Direct or indirect? Inferring the coupling from a mixed doublet in silicon

THE PROBLEM

A bright electron–hole pair state of silicon lies close in energy to a dark pair state accompanied by one extra phonon. Electron–phonon coupling mixes the two, and the absorption spectrum shows two lines. From the energies and strengths of these lines we want:

  • the energy E_b of the bright pair before mixing,
  • the energy E_X of the dark pair without its extra phonon,
  • the size |g| of the electron–phonon matrix element,
  • the standard uncertainties of the results.

The readings below are made for this exercise. They have the form that a computed spectrum of a finite, periodic silicon crystal would yield, and they are rounded as data are. The lines are placed near the compiled direct gap of Si, 3.35 eV (Tiago 2004).

Cold crystal, no phonons present before absorption:
  lower line   E₁ = 3.3284 eV
  upper line   E₂ = 3.3586 eV
  share of the lower line in the total strength   w = 0.22

Crystal at 600 K, same electronic energies and phonon frequency:
  share of the lower branch   w_T = 0.24

Each line energy has a standard uncertainty σ_E = 0.3 meV and each share σ_w = 0.01. These include rounding, and all errors are taken as independent.

"Strength" means the squared momentum matrix element |p|² between the ground state and the final state. A share is the strength of one line divided by the sum over both.

THE MODEL

The crystal is finite, so its pair states are discrete, and |g| belongs to this crystal as a whole. We keep one bright pair, one dark pair and one phonon mode. The mode has a zone-boundary wavevector q that is equivalent to −q. The dark pair carries this crystal momentum, so light of zero wavevector cannot create it without a phonon.

For the phonon energy ħω we take the compiled TO frequency of Si, 517 cm⁻¹ (Ioffe Institute), and assume that it holds for our mode. This gives ħω = 64.1 meV.

Let n phonons be present before absorption. Energies are counted from the ground state with the same n phonons. The bright state |b,n⟩ couples to |d,n+1⟩ by emission and to |d,n−1⟩ by absorption of a phonon:

  V = |g| √(n + ½ ± ½)
  E_d = E_X ± ħω
  D = E_b − E_d

The upper sign is for emission, the lower for absorption. We choose phases so that V is real and not negative.

Here we use the emission partner and an energy window that reaches from E_b − ħω to E_b + ħω. If |D| < ħω, the window holds |b,n⟩ and |d,n+1⟩. The absorption partner lies 2ħω below the emission partner and falls outside. All further states that the coupling links to these, directly or in steps, are bright states shifted from |b,n⟩ or dark states shifted from |d,n+1⟩ by nonzero multiples of 2ħω, so they fall outside too. We drop all states outside the window. In the basis (|b,n⟩, |d,n+1⟩) the Hamiltonian is then

  H = [ E_b   V  ]
      [ V    E_d ]

Its eigenvalues are (E_b + E_d)/2 ± S/2, with the splitting

  S = E₂ − E₁ = √(D² + 4V²).

Define the mixing angle by tan 2θ = V/(½|D|) with 0 ≤ θ ≤ π/4. For D > 0 the eigenstates are

  upper:  cos θ |b,n⟩ + sin θ |d,n+1⟩
  lower:  cos θ |d,n+1⟩ − sin θ |b,n⟩

For D < 0 the two lines exchange roles. The dark state has no matrix element of its own with the ground state, so each line has the strength of its bright part. The mainly dark line therefore borrows the share

  sin²θ = ½ (1 − |D|/S).

Three properties follow.

1. For |D| much larger than V, the share tends to V²/D². This is the Hall–Bardeen–Blatt (HBB) weight of second-order perturbation theory, in which the dark state is reached through a virtual bright state with amplitude V/D.

2. The share never exceeds ½. It reaches ½ at D = 0 with V > 0, where both lines are equally direct and indirect. One formula thus covers both kinds of transition.

3. The two shares are sin²θ and cos²θ, so the total |p|² is conserved.

Property 3 is about |p|². The oscillator strength 2|p|²/(m₀E), with m₀ the free-electron mass, also contains the line energy E. With |p|² of the bright pair held fixed, mixing multiplies the sum of the two oscillator strengths by E_b E_d/(E₁E₂). Since E₁E₂ = E_b E_d − V², this factor exceeds 1 by V²/(E₁E₂).

FROM THE DOUBLET TO THE PARAMETERS

The lower line is the weaker one, so it is the mainly dark line, and D > 0. Its share is w = ½(1 − D/S). Solving for D, and then using 4V² = S² − D², we get

  D = S (1 − 2w)
  V = S √(w(1 − w))

The trace of H gives E_b + E_d = E₁ + E₂. Together with D this yields

  E_b = w E₁ + (1 − w) E₂
  E_d = (1 − w) E₁ + w E₂

The bright energy is the strength-weighted mean of the two lines. In the cold crystal n = 0, so V = |g|. The readings give:

  S = 30.2 meV
  D = 16.9 meV
  |g| = 12.5 meV
  E_b = 3.3520 eV
  E_d = 3.3350 eV
  E_X = E_d − ħω = 3.2709 eV

The inferred D is smaller than ħω, as the choice of window requires. The excess V²/(E₁E₂) in the summed oscillator strength is 1.40 × 10⁻⁵.

HOW THE ERRORS CARRY THROUGH

We propagate errors to first order, which presumes that they are small compared with w and with ½ − w. The splitting is a difference of two independent readings, so σ_S = √2 σ_E = 0.424 meV. The derivatives with respect to the share are

  ∂D/∂w = −2(E₂ − E₁)
  ∂|g|/∂w = S (1 − 2w) / (2√(w(1 − w)))

Adding the independent contributions in quadrature gives

  σ_D² = (1 − 2w)² σ_S² + 4S² σ_w²
  σ_g² = w(1 − w) σ_S² + S² (1 − 2w)² σ_w² / (4w(1 − w))
  σ_b² = [w² + (1 − w)²] σ_E² + S² σ_w²

The last line holds for E_b and equally for E_d. It also holds for E_X if ħω is taken as free of error. The results are:

  D = 16.9 ± 0.65 meV
  |g| = 12.5 ± 0.27 meV
  E_b and E_X: ± 0.39 meV each

For |g|, the splitting contributes 0.18 meV and the share 0.20 meV. For D, the contributions are 0.24 meV and 0.60 meV. The share is the larger source of error in both.

Dividing by the values shows where a doublet is informative:

  (σ_g/|g|)² = (σ_S/S)² + (1 − 2w)² σ_w² / (4w²(1 − w)²)
  (σ_D/D)² = (σ_S/S)² + 4σ_w² / (1 − 2w)²

As w approaches ½, the share's contribution to the relative error of |g| goes to zero, while its contribution to that of D grows.  As w approaches 0 at fixed σ_w, the relative error of |g| grows instead.

The errors of |g| and D are not independent, because both results use S and w. Their ratio shows this:

  |g|/D = √(w(1 − w)) / (1 − 2w)
  σ(|g|/D) = σ_w / [2√(w(1 − w)) (1 − 2w)²]

The splitting has dropped out. We find |g|/D = 0.740 ± 0.038. Treating σ_g and σ_D as independent would give ± 0.033, which is too small.

WHAT A PERTURBATIVE READING WOULD GIVE

Suppose we took the line splitting for the detuning and the share for the HBB weight. We would then infer S√w = |g|/√(1 − w). Here this is 14.2 meV, too large by 13.2 percent. The standard uncertainty of |g| is 2.2 percent, so the bias is more than five times the random error.

The reverse test gives the same warning. With the inferred |g| and D, the cold HBB weight |g|²/D² is 0.547. That is above ½, which no mainly dark line can reach in this model.

The borrowed share of the mainly dark line is plotted against |g|/D for the cold crystal, n = 0, once from the two-state model and once as the HBB weight. The curves merge at small |g|/D, but the HBB weight then climbs past ½ while the share in the model stays below it. At the inferred ratio |g|/D = 0.740, the model gives the measured share of 0.22, less than half the HBB weight.

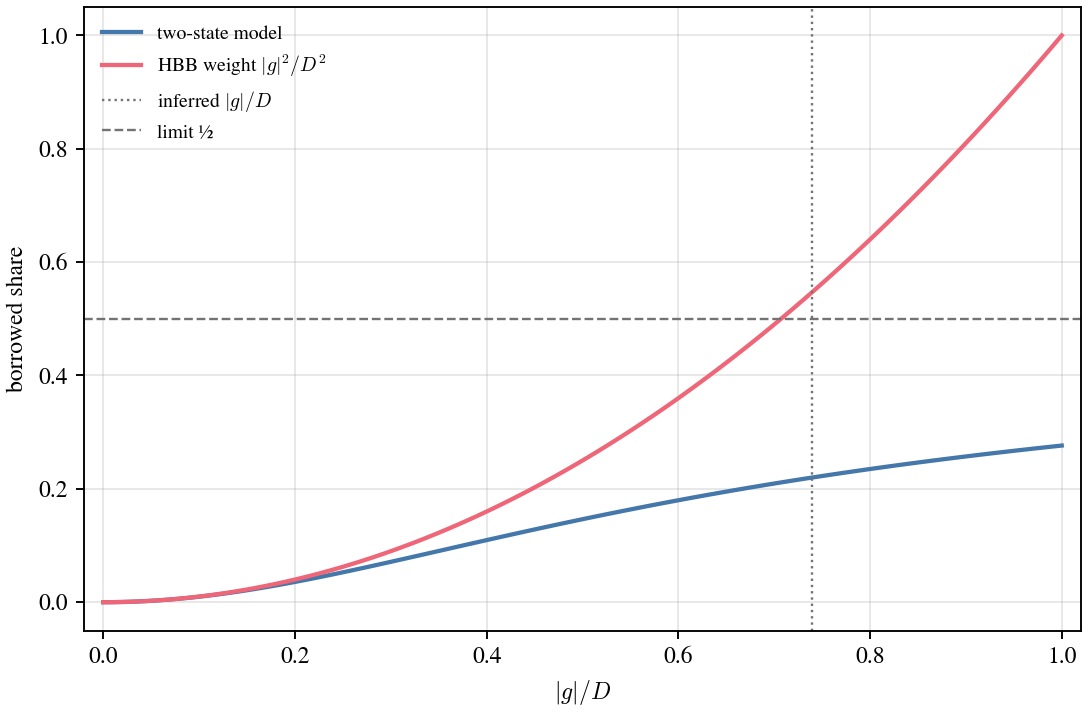

THE WARM READING AS A CHECK

Three cold readings fix three parameters, so they cannot test the model. The warm share can. With n phonons present, V² = |g|²(n + 1). Inserting the inferred |g| and D gives the borrowed share for that n:

  w_n = ½ [1 − (1 − 2w) / √(1 + 4n w(1 − w))]

At n = 0 this returns w. In thermal equilibrium the phonon numbers have probabilities P_n = (1 − x) xⁿ with x = exp(−ħω/k_BT). The predicted share of the lower branch is the average

  w̄ = Σ P_n w_n,   summed over all integers n ≥ 0.

The error of w enters through

  dw_n/dw = (n + 1) / [1 + 4n w(1 − w)]^(3/2).

Call the thermal average of this derivative A. The prediction then has the uncertainty Aσ_w. The result is w̄ = 0.242 ± 0.0096, against the reading 0.24 ± 0.01. The difference is smaller than the combined uncertainty σ_w√(1 + A²) = 0.014, so the warm reading agrees with the parameters found from the cold ones.

Do not replace the average by the share at the mean phonon number n̄ = 1/(exp(ħω/k_BT) − 1) = 0.407. The share is a concave function of n, so by Jensen's inequality the share at n̄ is an upper bound on the average. Here it is 0.252. This value also agrees with the reading within its combined uncertainty, so the present data do not separate the two. The model itself does, because each phonon number has its own mixing angle.

The HBB weight is linear in n, so for it the replacement is harmless: its average is |g|²(n̄ + 1)/D² = 0.770. This again exceeds ½ and lies far above the measured share. With these parameters the pair and the pair-plus-phonon state have to be diagonalised together.